\section*{Two gate-screened electrons at contact: a wrong expansion and its repair}

\subsection*{Model}

Two electrons of in-plane mass $m$ form a spin singlet in one valley of an inversion layer. Both occupy a fixed subband with the assumed density $n(z)=\tfrac12 b^3z^2e^{-bz}$, $z>0$. The gate is a perfect conductor at $z=-d$, and the permittivity $\varepsilon\varepsilon_0$ is taken uniform for $z>-d$. The parameters $m$, $b$, $d$ are assumed. Notation (SI): $K=q_e^2/(4\pi\varepsilon\varepsilon_0)$ with elementary charge $q_e$, reduced mass $\mu=m/2$, in-plane separation $r$.

Average the repulsion and the attraction to the partner's gate image over both depths:
\begin{equation}\label{eq:V}
V(r)=K\int_{-\infty}^{\infty}\frac{P(u)\,du}{\sqrt{r^2+u^2}}
-K\int_0^\infty\frac{Q(w)\,dw}{\sqrt{r^2+(w+2d)^2}} .
\end{equation}
The distributions of $u=z-z'$ and $w=z+z'$ are
\begin{equation}
P(u)=\frac{b}{16}\left(3+3b|u|+b^2u^2\right)e^{-b|u|},\qquad
Q(w)=\frac{b^6w^5}{5!}\,e^{-bw}.
\end{equation}
For small $r$, $\int_0^\infty e^{-bu}(r^2+u^2)^{-1/2}du=-\ln(br/2)-\gamma+O(r)$, with Euler's constant $\gamma$. The other two terms of $P$ add $Kb/2$ to $V$ at contact. Terms linear in $r$ cancel because $P'(0)=0$. Hence
\begin{equation}\label{eq:log}
V=-g\ln\frac r\ell+O(r^2\ln r),\qquad g=\frac{3Kb}{8},\qquad
\ell=\frac2b\exp\!\left(\frac43-\gamma-\frac{V_g}{g}\right),
\end{equation}
where $V_g=K\int_0^\infty Q(w)\,dw/(w+2d)$.

Wanted: the bounded, circularly symmetric relative wavefunction at energy $E>0$, with $\psi(0)=1$. With $D=r\,d/dr$, the Schr\"odinger equation times $r^2$ is
\begin{equation}\label{eq:S}
D^2\psi=\frac{2\mu}{\hbar^2}\,r^2\,(V-E)\,\psi .
\end{equation}

\subsection*{The attempt (wrong)}

Insert \eqref{eq:log} and put $\psi\simeq1$ on the right:
\begin{equation}\label{eq:source}
D^2\psi\simeq-\frac{2\mu}{\hbar^2}\left[g\,r^2\ln\frac r\ell+E\,r^2\right].
\end{equation}
Argue that $r^2\ln r$ vanishes at contact, and drop it beside the $r^2$ term:
\begin{equation}\label{eq:fault}
D^2\psi_{\rm w}=-\frac{2\mu E}{\hbar^2}\,r^2\qquad\text{(wrong)}.
\end{equation}
Since $D^2r^2=4r^2$,
\begin{equation}\label{eq:wrong}
\psi_{\rm w}=1-\frac{\mu E}{2\hbar^2}\,r^2\qquad\text{(wrong)}.
\end{equation}
This would make contact a local maximum for two repelling particles.

\subsection*{The symptom}

The local energy $E_L=V-\hbar^2D^2\psi/(2\mu r^2\psi)$ of a solution equals $E$. For \eqref{eq:wrong},
\begin{equation}\label{eq:ELw}
E_L=V+\frac{E}{\psi_{\rm w}},\qquad E_L-E\simeq g\ln\frac\ell r\to\infty\quad(r\to0).
\end{equation}
Nothing cancels the singularity of $V$.

Second check: add a constant $C$ to both $V$ and $E$, so that $\ell\to\ell e^{C/g}$ and $E\to E+C$. Equation \eqref{eq:S} is unchanged, but $\psi_{\rm w}$ changes.

\subsection*{The faulty line}

It is \eqref{eq:fault}. Both terms in \eqref{eq:source} vanish at contact, so their ratio decides. For $r<\ell$, the magnitude of the dropped term over the kept one is
\begin{equation}
\rho=\frac gE\ln\frac\ell r\to\infty\quad(r\to0).
\end{equation}
The dominant term was discarded. Refitting $B$ in $1+Br^2$ cannot repair this: the Laplacian is the constant $4B$, which cannot cancel a logarithm.

\subsection*{Mended derivation}

Integrate \eqref{eq:S} twice. Boundedness excludes the homogeneous solution $\ln r$:
\begin{equation}\label{eq:int}
\psi(r)=1+\frac{2\mu}{\hbar^2}\int_0^r t\ln\frac rt\,[V(t)-E]\,\psi(t)\,dt .
\end{equation}
Iterate from $\psi=1$, using
\begin{equation}
\int_0^r t\ln\frac rt\,dt=\frac{r^2}{4},\qquad
\int_0^r t\ln\frac rt\,\ln\frac t\ell\,dt=\frac{r^2}{4}\left(\ln\frac r\ell-1\right).
\end{equation}
The remainder in \eqref{eq:log} contributes $O(r^4\ln r)$ and further iterations $O(r^4\ln^2r)$. Thus $\psi=\psi_{\rm m}+O(r^4\ln^2r)$, with
\begin{equation}\label{eq:right}
\boxed{\;\psi_{\rm m}=1-\frac{\mu g}{2\hbar^2}\,r^2\ln\frac r\ell+\frac{\mu(g-E)}{2\hbar^2}\,r^2\;}
\end{equation}

Consequences:
\begin{itemize}
\item No cusp: $\psi'(0)=0$. The curvature $\psi''\simeq(\mu g/\hbar^2)\ln(\ell/r)$ diverges, and contact is a local minimum.
\item The local energy of $\psi_{\rm m}$ is $V+[E+g\ln(r/\ell)]/\psi_{\rm m}=E+O(r^2\ln^2r)$.
\item $\psi_{\rm m}$ contains $E$ and $\ell$ through $g\ln\ell-E$, so the shift $C$ cancels.
\item The gate changes $\ell$ but not $g$. It leaves the coefficient of $r^2\ln r$ unchanged.
\end{itemize}

The same cancellation fixes the leading term of an s wave in three dimensions. For $V\simeq g_sr^{-s}$ with $0<s<2$, the identity $\nabla^2r^{2-s}=(2-s)(3-s)r^{-s}$ gives
\begin{equation}
\psi\simeq1+\frac{2\mu g_s}{\hbar^2(2-s)(3-s)}\,r^{2-s}.
\end{equation}
The slope at contact is zero for $s<1$, infinite for $s>1$, and Kato's $\mu g_1/\hbar^2$ for $s=1$.

\subsection*{Size of the error}

Take the compiled static dielectric constant of silicon, $\varepsilon=11.7$ (Ioffe Institute). Assume $m=0.2\,m_e$, $b=1$~nm$^{-1}$ and $d=5$~nm, and set $E=20$~meV. The results are the model's: $g=46.2$~meV, $V_g=7.86$~meV and $\ell=3.59$~nm, against $4.26$~nm without the gate.

The attempt misses
\begin{equation}
\psi_{\rm m}-\psi_{\rm w}=\frac{\mu g}{2\hbar^2}\,r^2\left(1+\ln\frac\ell r\right),\qquad
\frac{\mu g}{2\hbar^2}=0.0303\ \text{nm}^{-2}.
\end{equation}
The local energies below use the full potential \eqref{eq:V}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$r$ (nm) & $\rho$ & $10^3(\psi_{\rm w}-1)$ & $10^3(\psi_{\rm m}-1)$ & \multicolumn{2}{c}{$E_L-E$ (meV)}\\
 & & & & wrong & mended\\
\hline
$0.1$ & $8.26$ & $-0.131$ & $1.26$ & $165$ & $0.314$\\
$0.3$ & $5.73$ & $-1.18$ & $8.31$ & $115$ & $1.59$\\
$1$ & $2.95$ & $-13.1$ & $55.9$ & $64.2$ & $6.96$\\
\hline
\end{tabular}
\end{center}

As a check, the first iterate of \eqref{eq:int} with the full potential gives $10^3(\psi-1)=1.26$ in the first row and $57.0$ in the last.

The attempt gives $\psi-1$ the wrong sign at all three separations. At $r=0.1$~nm its magnitude is also too small by a factor $9.57$. This factor, $\rho+g/E-1$, grows without bound as $r\to0$.

Keeping the $r^2\ln r$ term of \eqref{eq:source} turns contact from a local maximum into a local minimum, as the plot of $\psi-1$ against $r$ shows for $E=20$~meV, $g=46.2$~meV and $\ell=3.59$~nm. Both $\psi_{\rm w}$ and $\psi_{\rm m}$ leave contact with zero slope, but the first falls while the second rises. The mended curve follows the first iterate of \eqref{eq:int} with the full potential, lying below it by only 1.9\% of $\psi-1$ at $r=1$~nm.

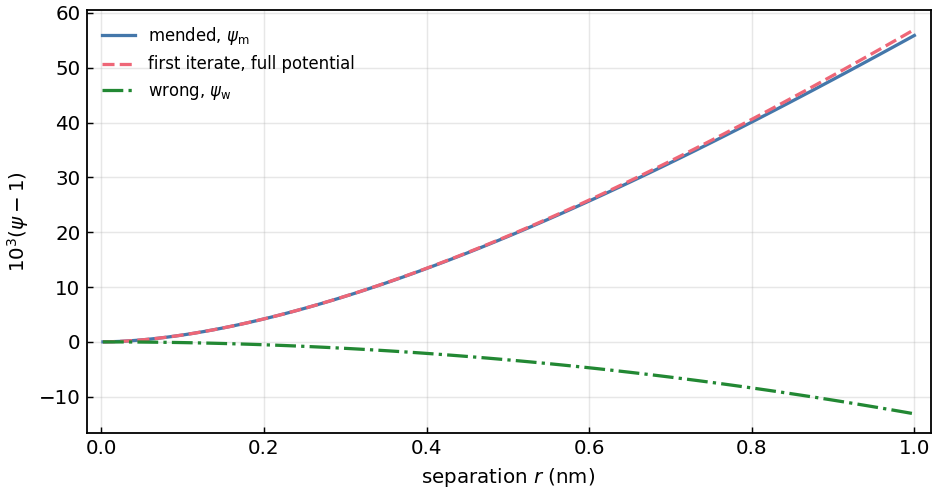

